Dear colleague,

The standard fin equation overestimates the rate at which temperature decays along a cooled plate, by a relative amount whose leading term is one sixth of the Biot number.

Problem

Take a model of a stainless steel support plate that carries a chip package at one edge and stands in forced air. Its thickness is t = 12 mm. Assume a thermal conductivity k = 15 W/(m K) and a heat transfer coefficient h = 150 W/(m² K) on both faces. Since k and h are assumed, the numbers below belong to this model plate.

The plate fills x ≥ 0 and −a ≤ y ≤ a, with a = t/2, and nothing varies along its width. Conduction is steady and isotropic and obeys Fourier's law, there are no internal heat sources, and k and h are constant. Let θ(x, y) be the temperature above that of the air, which is uniform. Each face loses the heat flux hθ. The package holds the edge x = 0 at θb = 40 K across the whole thickness, and θ vanishes as x → ∞. Your two thermometers, taken not to disturb the field, read the face temperature at x₁ = 20 mm and x₂ = 60 mm.

(a) Find the decay rate m₀ given by the standard fin equation.
(b) Find the decay rate m of the two-dimensional field far from the edge, and expand m/m₀ in the Biot number Bi = ht/(2k).
(c) Predict the two readings, with a bound on the terms that decay faster.
(d) Find the error in h if you interpret the readings with the standard fin equation, and a formula that removes it.

Solution

(a) The standard fin equation

Energy conservation and the condition at the faces give

∂²θ/∂x² + ∂²θ/∂y² = 0,   with −k ∂θ/∂y = ±hθ at y = ±a.   (1)

The problem is symmetric in y, so both faces have the same temperature θs(x). Integrating (1) across the thickness gives, for the thickness average ⟨θ⟩,

k t d²⟨θ⟩/dx² = 2hθs.   (2)

The standard fin equation follows on replacing θs by ⟨θ⟩. Its decaying solution is θb exp(−m₀x), with

m₀ = √(2h/(kt)) = √Bi/a.   (3)

For our plate,

Bi = 150 W/(m² K) × 0.0120 m / [2 × 15 W/(m K)] = 0.0600,

m₀ = √(0.0600) / (0.00600 m) = 40.82 m⁻¹.

The decay length is 1/m₀ = 24.49 mm.

(b) The two-dimensional decay rate

The function cos(ζy/a) exp(−ζx/a), with ζ > 0, satisfies Laplace's equation, is even in y and vanishes as x → ∞. The face condition in (1) requires (kζ/a) sin ζ = h cos ζ, that is,

ζ tan ζ = Bi.   (4)

On each interval nπ < ζ < nπ + π/2, with n = 0, 1, 2, …, the left side rises from zero to infinity, and between these intervals it is negative. Each interval therefore holds one root ζₙ. For h > 0 the transverse problem is a regular Sturm–Liouville problem with positive eigenvalues, so the functions cos(ζₙy/a) are orthogonal and complete among even functions. Hence

θ(x, y) = θb Σₙ Cₙ cos(ζₙy/a) exp(−ζₙx/a).   (5)

Projecting the uniform edge temperature on each cosine, with η = y/a running from 0 to 1, gives

Cₙ = ∫cos(ζₙη) dη / ∫cos²(ζₙη) dη = 2 sin ζₙ/(ζₙ + sin ζₙ cos ζₙ).

The term n = 0 decays most slowly and has C₀ > 0, so the decay rate far from the edge is m = ζ₀/a. Equations (3) and (4) then give

(m/m₀)² = ζ₀²/Bi = ζ₀/tan ζ₀.   (6)

Since tan ζ₀ > ζ₀ between 0 and π/2, we have m < m₀ for every Bi > 0.

You can read the cause from (2). In the slowest mode the face temperature is proportional to cos ζ₀ and the average to (sin ζ₀)/ζ₀, so θs/⟨θ⟩ = ζ₀/tan ζ₀, the same factor as in (6). Conduction across the thickness leaves the faces cooler than the average, and replacing θs by ⟨θ⟩ overstates the heat loss.

For the expansion, put w = ζ₀². The Taylor series of the tangent turns (4) into

Bi = w + w²/3 + 2w³/15 + O(w⁴).

The right side is analytic with unit slope at w = 0, so w has a power series in Bi. Insert w = Bi + b₂Bi² + b₃Bi³ + O(Bi⁴). The terms in Bi² require b₂ + 1/3 = 0, and those in Bi³ require b₃ + 2b₂/3 + 2/15 = 0. Thus b₂ = −1/3 and b₃ = 4/45, and

(m/m₀)² = 1 − Bi/3 + 4Bi²/45 + O(Bi³).   (7)

Take the square root with √(1 + ε) = 1 + ε/2 − ε²/8 + O(ε³). The coefficient of Bi² becomes 2/45 − 1/72 = 11/360, so that, as Bi → 0,

m = √(2h/(kt)) [1 − Bi/6 + 11Bi²/360 + O(Bi³)].   (8)

To first order, the relative overestimate (m₀ − m)/m is therefore Bi/6.

For our plate the numerical root of (4) is ζ₀ = 0.24253, and the decay rates compare as follows:

Standard fin equation: 40.825 m⁻¹
Equation (8) through Bi: 40.417 m⁻¹
Equation (8) through Bi²: 40.421 m⁻¹
Numerical root, ζ₀/a: 40.421 m⁻¹

The decay length is 1/m = 24.74 mm. The overestimate found from the root is 0.999 %, against Bi/6 = 1.000 %.

(c) The two readings

Equation (4) gives sin ζₙ cos ζₙ = Bi ζₙ/(ζₙ² + Bi²). Setting y = a in (5), we obtain

θs(x) = θb Σₙ Aₙ exp(−ζₙx/a),   Aₙ = Cₙ cos ζₙ = 2Bi/(ζₙ² + Bi² + Bi).   (9)

All Aₙ are positive. For n ≥ 1 we have ζₙ > nπ, so Aₙ < 2Bi/(n²π²), and each exponential is at most exp(−πx/a). Because Σ 1/n² = π²/6, the sum R(x) of all terms with n ≥ 1 obeys

0 < R(x) < θb (Bi/3) exp(−πx/a).   (10)

At the nearer thermometer this bound is 2.3 × 10⁻⁵ K, and it falls with x. The slowest mode has A₀ = 0.9802 and gives your readings as

θs(x₁) = 40 K × 0.9802 × exp(−0.8084) = 17.47 K,

θs(x₂) = 40 K × 0.9802 × exp(−2.425) = 3.468 K.

The standard fin equation predicts 17.68 K and 3.454 K. It is too high at x₁ and too low at x₂, because it starts from a larger amplitude, 1 in place of A₀, and then decays faster.

(d) From the readings to h

The amplitude of the slowest mode cancels in the logarithmic slope

μ = ln[θs(x₁)/θs(x₂)]/(x₂ − x₁).

Let r(x) be R(x) divided by the n = 0 term of (9). Then

μ = m + [ln(1 + r(x₁)) − ln(1 + r(x₂))]/(x₂ − x₁).

The ratio r is positive and decreases with x, since every higher mode decays faster than the slowest. It follows that 0 < μ − m < r(x₁)/(x₂ − x₁), and (10) gives

μ − m < Bi exp[−(π − ζ₀)x₁/a]/[3A₀(x₂ − x₁)].

For our plate this bound is about 3.24 × 10⁻⁵ m⁻¹. That is less than a thousandth of m₀ − m = 0.404 m⁻¹, so we take μ as m.

If you insert this slope in (3) with k known, you obtain the apparent coefficient

h(app) = k t m²/2 = 15 W/(m K) × 0.0120 m × (40.42 m⁻¹)²/2 = 147.0 W/(m² K).

By (7), h(app)/h = (m/m₀)² = 1 − Bi/3 + O(Bi²), so to first order the relative error in h is twice that in the decay rate. Here h(app) is 1.97 % too low, against Bi/3 = 2 %.

To remove this error, put ζ₀ = mt/2 in (4) and solve for h:

h = k m tan(mt/2).   (11)

Under the premises of the problem, (11) holds for every Bi > 0, with m the decay rate of the slowest mode. For your plate it gives

h = 15 W/(m K) × 40.42 m⁻¹ × tan(0.2425) = 150 W/(m² K),

which recovers the assumed coefficient.

How large do the errors of the standard fin equation become for other plates, and how far can you trust their leading terms? The plot shows the overestimate (m₀ − m)/m and the deficit 1 − h(app)/h, which follow from the root of (4) and depend on Bi alone, together with Bi/6 and Bi/3. At our plate's Bi = 0.0600 each error is almost indistinguishable from its leading term; at Bi = 1 the overestimate of 16.2 % is still close to Bi/6, whereas the deficit of 26.0 % already lies well below Bi/3.

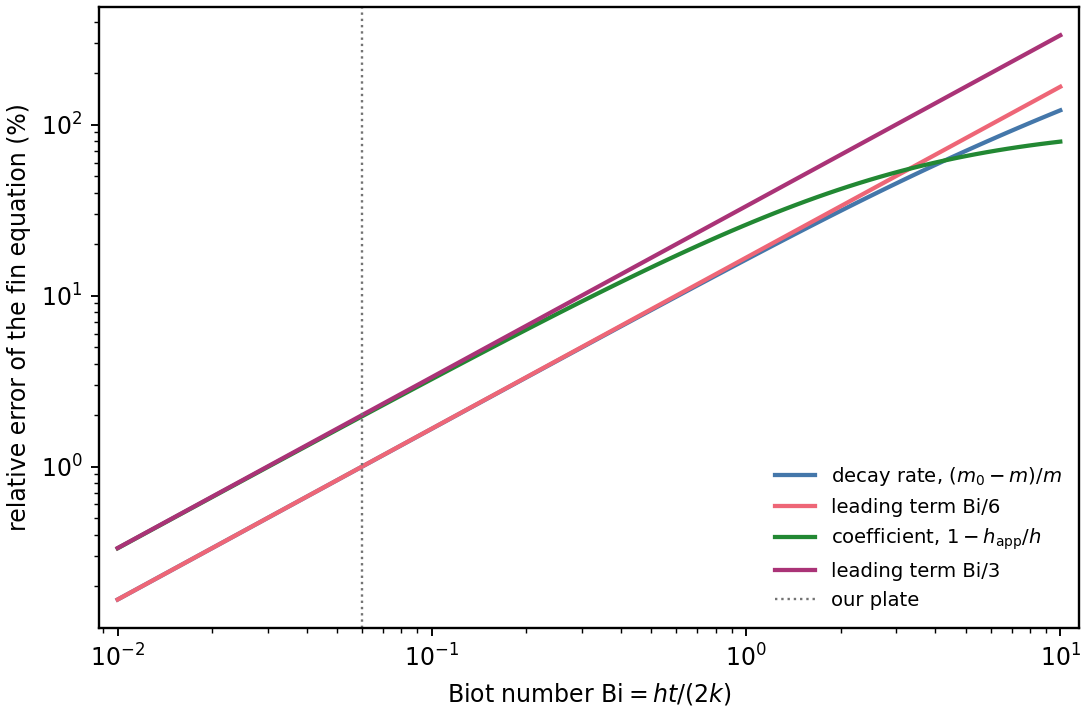

